\section*{Question}

A film is grown by atomic layer deposition from two binary oxide processes, A and B. One supercycle consists of $m$ cycles of A followed by $n$ cycles of B, where $m$ and $n$ are integers with $m\ge 1$ and $n\ge 1$. The supercycle is repeated without change. The following premises hold.
\begin{enumerate}
\item A cycle of process X adds cations of species X. It adds no cations of the other species and removes none that were deposited earlier.
\item From the second cycle of the film onward, the uptake in a cycle is fixed by the type of that cycle and the type of the cycle immediately before it. The symbol $g_{XY}$ denotes the number of X cations added per unit area by one cycle of X on a surface last treated with Y. The first index names the deposited species, the second the preceding process. The four constants $g_{AA}$, $g_{AB}$, $g_{BA}$ and $g_{BB}$ are positive.
\item The first cycle of the film is of type A and meets the substrate. Its uptake is $g_{AS}\ge 0$.
\end{enumerate}
The composition is the cation fraction $x_B=N_B/(N_A+N_B)$, where $N_A$ and $N_B$ are numbers of cations per unit area. Oxygen is not counted.

\begin{enumerate}
\item[(a)] Derive the composition added by a supercycle that follows another supercycle, and show how it changes with $m$ and $n$. (6 marks)
\item[(b)] Find the composition of a whole film of $M$ supercycles. (4 marks)
\item[(c)] Extend the result of (a) to any periodic order of A and B cycles in which both types occur. (4 marks)
\item[(d)] Let $m=kp$ and $n=kq$ with fixed positive integers $p$, $q$. Find how the composition depends on the positive integer $k$. (5 marks)
\item[(e)] Show how the four uptakes follow from compositions and one areal density. (3 marks)
\item[(f)] Evaluate the composition for a model of zinc tin oxide grown from ZnO and SnO$_2$ cycles. (6 marks)
\end{enumerate}

\section*{Solution}

\subsection*{(a) Composition of a repeated supercycle}

Number the cycles of the supercycle $j=1,\dots,m+n$. Cycles $1$ to $m$ are of type A, and cycles $m+1$ to $m+n$ are of type B. By premise 2, each uptake is found by identifying the preceding cycle.

\begin{itemize}
\item Cycle $1$ is of type A. The cycle before it is the last one of the previous supercycle, which is of type B. The uptake is $g_{AB}$.
\item Cycles $2$ to $m$ are of type A and follow A. There are $m-1$ of them, each with uptake $g_{AA}$.
\item Cycle $m+1$ is of type B and follows A. The uptake is $g_{BA}$.
\item Cycles $m+2$ to $m+n$ are of type B and follow B. There are $n-1$ of them, each with uptake $g_{BB}$.
\end{itemize}

By premise 1, the numbers of A and B cations added per unit area are the sums over the cycles of the respective type:
\begin{equation}
a=g_{AB}+(m-1)g_{AA},
\label{eq:a}
\end{equation}
\begin{equation}
b=g_{BA}+(n-1)g_{BB}.
\label{eq:b}
\end{equation}
Both are positive, because $m\ge1$, $n\ge1$ and the uptakes are positive. The cation fraction added by the supercycle is $b/(a+b)$, that is,
\begin{equation}
x_B=\frac{g_{BA}+(n-1)g_{BB}}{g_{AB}+(m-1)g_{AA}+g_{BA}+(n-1)g_{BB}}.
\label{eq:x}
\end{equation}
For $m=n=1$ this becomes $g_{BA}/(g_{AB}+g_{BA})$. The uptakes $g_{AA}$ and $g_{BB}$ then drop out, since no cycle follows one of its own type.

One more B cycle replaces $b$ by $b+g_{BB}$. The composition changes by
\begin{equation}
\frac{b+g_{BB}}{a+b+g_{BB}}-\frac{b}{a+b}
=\frac{a\,g_{BB}}{(a+b)(a+b+g_{BB})}>0 .
\label{eq:stepn}
\end{equation}
One more A cycle replaces $a$ by $a+g_{AA}$, and the change is
\begin{equation}
\frac{b}{a+b+g_{AA}}-\frac{b}{a+b}
=-\frac{b\,g_{AA}}{(a+b)(a+b+g_{AA})}<0 .
\label{eq:stepm}
\end{equation}
Thus $x_B$ rises with $n$ at fixed $m$ and falls with $m$ at fixed $n$.

\subsection*{(b) Film of $M$ supercycles}

The first supercycle differs from the later ones in its first cycle, where the uptake is $g_{AS}$ instead of $g_{AB}$. Define the substrate term
\begin{equation}
\delta=g_{AS}-g_{AB}.
\label{eq:delta}
\end{equation}
The film then contains $N_A=Ma+\delta$ and $N_B=Mb$ cations per unit area, so its composition is
\begin{equation}
x_B^{(M)}=\frac{Mb}{M(a+b)+\delta}.
\label{eq:xM}
\end{equation}
Subtracting $x_B=b/(a+b)$ and using a common denominator gives
\begin{equation}
x_B^{(M)}-x_B
=\frac{Mb(a+b)-b\,[M(a+b)+\delta]}{(a+b)[M(a+b)+\delta]}
=-\frac{x_B\,\delta}{M(a+b)+\delta}.
\label{eq:diffM}
\end{equation}
The denominator on the right is the total number of cations per unit area and is positive. If the substrate takes up less A than a B-treated surface does, then $\delta<0$ and the film is richer in B than Eq.~(\ref{eq:x}) states. For $\delta>0$ it is poorer in B. For $M\to\infty$ the difference tends to zero, and the film composition tends to Eq.~(\ref{eq:x}).

\subsection*{(c) Any periodic order}

Let one period contain $C_A$ cycles of A and $C_B$ cycles of B, both numbers being at least 1. Consider a period that follows another one, and close it into a ring, so that its first cycle follows its last. The ring represents the preceding cycle correctly because the sequence repeats.

On the ring, the cycles form blocks of equal type. Every block of A is followed by a block of B, and every block of B by a block of A. The numbers of A blocks and B blocks are therefore equal. Call this number $r$.

The first cycle of each A block follows B, and the other $C_A-r$ cycles of A follow A. The first cycle of each B block follows A, and the other $C_B-r$ cycles of B follow B. Hence
\begin{equation}
x_B=\frac{r g_{BA}+(C_B-r)g_{BB}}{r g_{AB}+(C_A-r)g_{AA}+r g_{BA}+(C_B-r)g_{BB}}.
\label{eq:ring}
\end{equation}
Dividing numerator and denominator by $r$ reproduces Eq.~(\ref{eq:x}) with $m$ replaced by the mean block length $C_A/r$ and $n$ replaced by $C_B/r$. Two periodic orders with the same mean block lengths therefore give the same composition. As an example, the period AABABB has $C_A=C_B=3$ and $r=2$, so both mean block lengths are $3/2$.

\subsection*{(d) Fixed cycle ratio}

Separate the uptake on the foreign surface into the uptake on the own surface and an excess:
\begin{equation}
\alpha=g_{AB}-g_{AA},\qquad \beta=g_{BA}-g_{BB}.
\label{eq:excess}
\end{equation}
Either excess may be negative. With $m=kp$, $n=kq$ and the abbreviations $P=p\,g_{AA}$, $Q=q\,g_{BB}$, Eqs.~(\ref{eq:a}) and (\ref{eq:b}) become $a=kP+\alpha$ and $b=kQ+\beta$. The composition is
\begin{equation}
x_B(k)=\frac{kQ+\beta}{k(P+Q)+\alpha+\beta}.
\label{eq:xk}
\end{equation}
For $k\to\infty$ the terms proportional to $k$ determine the quotient:
\begin{equation}
x_\infty=\frac{Q}{P+Q}=\frac{q\,g_{BB}}{p\,g_{AA}+q\,g_{BB}}.
\label{eq:xinf}
\end{equation}
This is also the value for $\alpha=\beta=0$, in which case each process has one uptake irrespective of the preceding cycle. It is the two-rate rule.

The deviation from this rule follows by subtraction. In the numerator, the terms in $k$ cancel:
\begin{equation}
(kQ+\beta)(P+Q)-Q\,[k(P+Q)+\alpha+\beta]=\beta P-\alpha Q .
\label{eq:num}
\end{equation}
Therefore
\begin{equation}
x_B(k)-x_\infty=\frac{\beta P-\alpha Q}{(P+Q)\,[k(P+Q)+\alpha+\beta]}.
\label{eq:dev}
\end{equation}
The square bracket equals $a+b$, so it is positive, and it grows with $k$. If $\beta P\neq\alpha Q$, the deviation keeps its sign and its magnitude falls strictly as $k$ increases. If $\beta P=\alpha Q$, the composition is the same for every $k$.

Suppose the two-rate rule is to hold for every pair $(p,q)$. The pair $(1,1)$ requires $\beta g_{AA}=\alpha g_{BB}$, and the pair $(2,1)$ requires $2\beta g_{AA}=\alpha g_{BB}$. Subtraction gives $\beta g_{AA}=0$, hence $\beta=0$ and then $\alpha=0$. Conversely, $\alpha=\beta=0$ makes Eq.~(\ref{eq:dev}) vanish for every pair.

\subsection*{(e) Uptakes from compositions}

Let $R_{mn}=x_B/(1-x_B)=b/a$ be the cation ratio for the supercycle $(m,n)$ in the limit of many supercycles. Equations~(\ref{eq:a}) and (\ref{eq:b}) give
\begin{equation}
R_{11}=\frac{g_{BA}}{g_{AB}},\qquad
R_{12}=\frac{g_{BA}+g_{BB}}{g_{AB}},\qquad
R_{21}=\frac{g_{BA}}{g_{AB}+g_{AA}} .
\label{eq:R}
\end{equation}
The first relation fixes $g_{BA}/g_{AB}$. The others then yield
\begin{equation}
\frac{g_{BB}}{g_{AB}}=R_{12}-R_{11},\qquad
\frac{g_{AA}}{g_{AB}}=\frac{R_{11}}{R_{21}}-1 .
\label{eq:inv}
\end{equation}
Multiplying all four uptakes by a common factor leaves Eq.~(\ref{eq:x}) unchanged, so compositions do not fix the scale. One areal density does. For $m=1$, Eq.~(\ref{eq:a}) gives $a=g_{AB}$, so the number of A cations added per unit area and supercycle is $g_{AB}$ itself. The ratios then supply the other three uptakes.

\subsection*{(f) Zinc tin oxide}

Let A be the ZnO process and B the SnO$_2$ process. The supercycle has $m=4$ and $n=2$.

\paragraph{Uptakes on the own oxide.}
The model layers of pure ZnO and pure SnO$_2$ are assumed to have the cation densities of the bulk crystals. The compiled room-temperature lattice constants are $a=3.25$~\AA{} and $c=5.207$~\AA{} for wurtzite ZnO (arXiv:1206.3780), and $a=4.73735$~\AA{} and $c=3.1864$~\AA{} for rutile SnO$_2$ (Hiroi 2015). The hexagonal cell of wurtzite has volume $\sqrt3\,a^2c/2$ and holds 2 Zn. The tetragonal cell of rutile has volume $a^2c$ and holds 2 Sn. The cation densities are
\begin{equation}
\rho_{\mathrm{Zn}}=\frac{4}{\sqrt3\,a^2c}=42.0\ \mathrm{nm}^{-3},\qquad
\rho_{\mathrm{Sn}}=\frac{2}{a^2c}=28.0\ \mathrm{nm}^{-3},
\label{eq:rho}
\end{equation}
each with the lattice constants of its own crystal.

The thickness added per cycle on the own oxide is assumed to be 0.18~nm for ZnO and 0.10~nm for SnO$_2$. Density times thickness is the number of cations per unit area:
\begin{equation}
g_{AA}=7.56\ \mathrm{nm}^{-2},\qquad
g_{BB}=2.80\ \mathrm{nm}^{-2}.
\label{eq:own}
\end{equation}

\paragraph{Uptakes on the other oxide.}
The ratios $g_{AB}/g_{AA}=0.5$ and $g_{BA}/g_{BB}=1.2$ are assumed. They give
\begin{equation}
g_{AB}=3.78\ \mathrm{nm}^{-2},\qquad
g_{BA}=3.36\ \mathrm{nm}^{-2}.
\label{eq:foreign}
\end{equation}

\paragraph{Composition.}
With three A-on-A cycles and one B-on-B cycle, Eqs.~(\ref{eq:a}) and (\ref{eq:b}) give
\begin{equation}
a=26.5\ \mathrm{nm}^{-2},\qquad
b=6.15\ \mathrm{nm}^{-2},
\label{eq:abnum}
\end{equation}
where $a$ now again denotes the uptake of A per supercycle. The tin fraction is
\begin{equation}
x_{\mathrm{Sn}}=\frac{b}{a+b}=0.1887.
\label{eq:xnum}
\end{equation}

\paragraph{Same cycle ratio, other periods.}
For $p=2$ and $q=1$, Eq.~(\ref{eq:xk}) gives the following tin fractions.

\begin{center}
\begin{tabular}{ccc}
$k$ & $(m,n)$ & $x_{\mathrm{Sn}}$\\
\hline
1 & $(2,1)$ & 0.2284\\
2 & $(4,2)$ & 0.1887\\
4 & $(8,4)$ & 0.1716\\
$\infty$ & two-rate rule & 0.1561
\end{tabular}
\end{center}

Here $\alpha<0$ and $\beta>0$, so $\beta P-\alpha Q>0$. By Eq.~(\ref{eq:dev}), the tin fraction lies above the two-rate value and falls towards it as $k$ increases, in agreement with the table.

The tin fraction is plotted against the uptake ratio $g_{AB}/g_{AA}$ for three supercycles of the same cycle ratio, with $g_{AA}$, $g_{BB}$ and $g_{BA}/g_{BB}=1.2$ held fixed. The curves cross on the two-rate line at $g_{AB}/g_{AA}=1.4$, where $\beta P=\alpha Q$ and the composition does not depend on $k$. To the left of the crossing the tin fraction lies above the two-rate value, to the right below it, and on both sides the curves approach the line as $k$ increases.

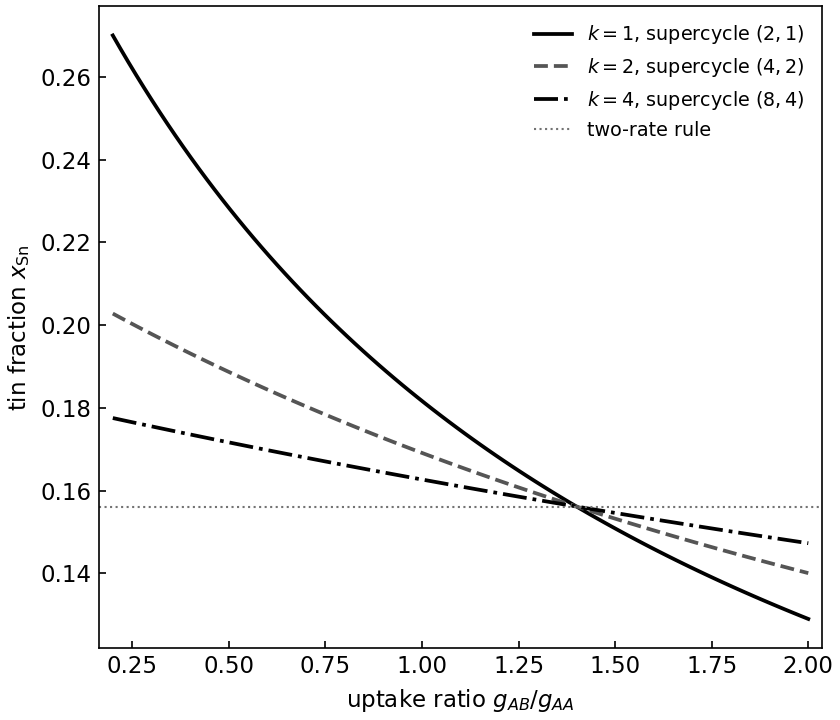

\paragraph{Finite film.}
For $M=10$ supercycles $(4,2)$ and an assumed substrate uptake $g_{AS}=2$~nm$^{-2}$, Eq.~(\ref{eq:xM}) gives $x_{\mathrm{Sn}}^{(10)}=0.1897$. This exceeds the value in Eq.~(\ref{eq:xnum}), as required by $\delta<0$. These compositions are results of the model with the assumed thicknesses, densities and uptake ratios.